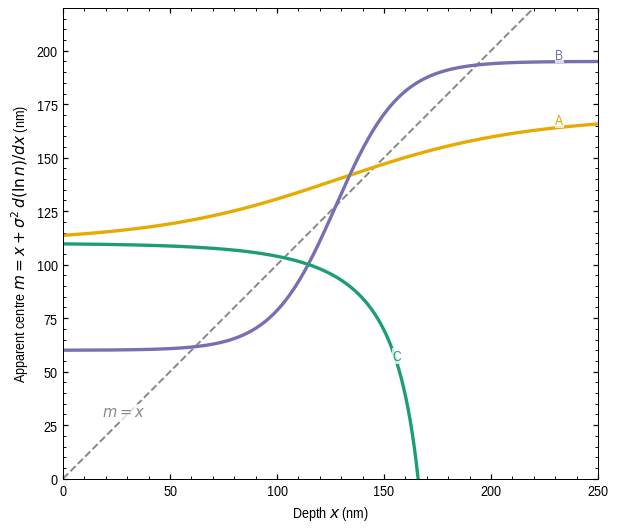

An implanter sets dose by counting the charge of arriving ions. The depth of a p–n junction is found electrically, on the finished layer. The teal curve C links the two.

It is calculated for a model net doping $n$: one Gaussian implant minus a weaker one of opposite type, centred deeper, at 170 nm. Both have the same straggle (standard deviation in depth), $\sigma = 45$ nm. The apparent centre $m$ is where a single implant of that straggle would have to sit to give the same logarithmic slope at depth $x$.

**Reading.** Near the surface the counterdopant hardly matters, so the flat left end of C gives the first implant's centre, $d = 60$ nm shallower than the second. Now follow C to $x = 140$ nm, midway between the centres. From the flat end to this point it has dropped by $\Delta = 26 \pm 2$ nm.

**Dose ratio.** Let $r$ be the counterdopant concentration divided by that of the first dopant at the same depth. Weighting the two centres by their signed shares of $n$ gives

$$
\Delta = \frac{r}{1-r}\,d \quad\Rightarrow\quad r = \frac{\Delta}{d+\Delta} = \frac{26}{86} = 0.30 \pm 0.02 .
$$

At the midpoint both Gaussians have fallen from their maxima by the same factor, so this $r$ is also the ratio of the implanted doses.

**Junction depth.** The junction lies where the dopants cancel, $r = 1$. For equal straggles, $\ln r$ rises linearly with depth, at a rate $d/\sigma^2$. Hence

$$
x_j = 140 + \frac{\sigma^2}{d}\ln\frac{1}{r}
= 140 + 33.75\,\ln\frac{86}{26} \approx 180 \pm 2\ \text{nm}.
$$

An error of 7% in the dose ratio shifts the junction by only about 1%, because the dose enters through a logarithm.

**A second route.** Find the depth at which C meets the lower edge of the frame. There $m = 0$, so $\Delta = 110$ nm and $r = 110/170 = 0.65$: about a third of the first dopant is still uncompensated. The remaining distance to the junction is $33.75\,\ln(170/110) \approx 15$ nm. Add it to the depth you read. The sum should agree with the first estimate, and it is the sharper of the two: C is so steep here that an error in height hardly moves the crossing.

The uncertainties cover reading alone, with the deeper centre and the straggle taken as exact. In a real wafer, skewed implant profiles, incomplete activation or background doping would alter the link between counted dose and electrical junction.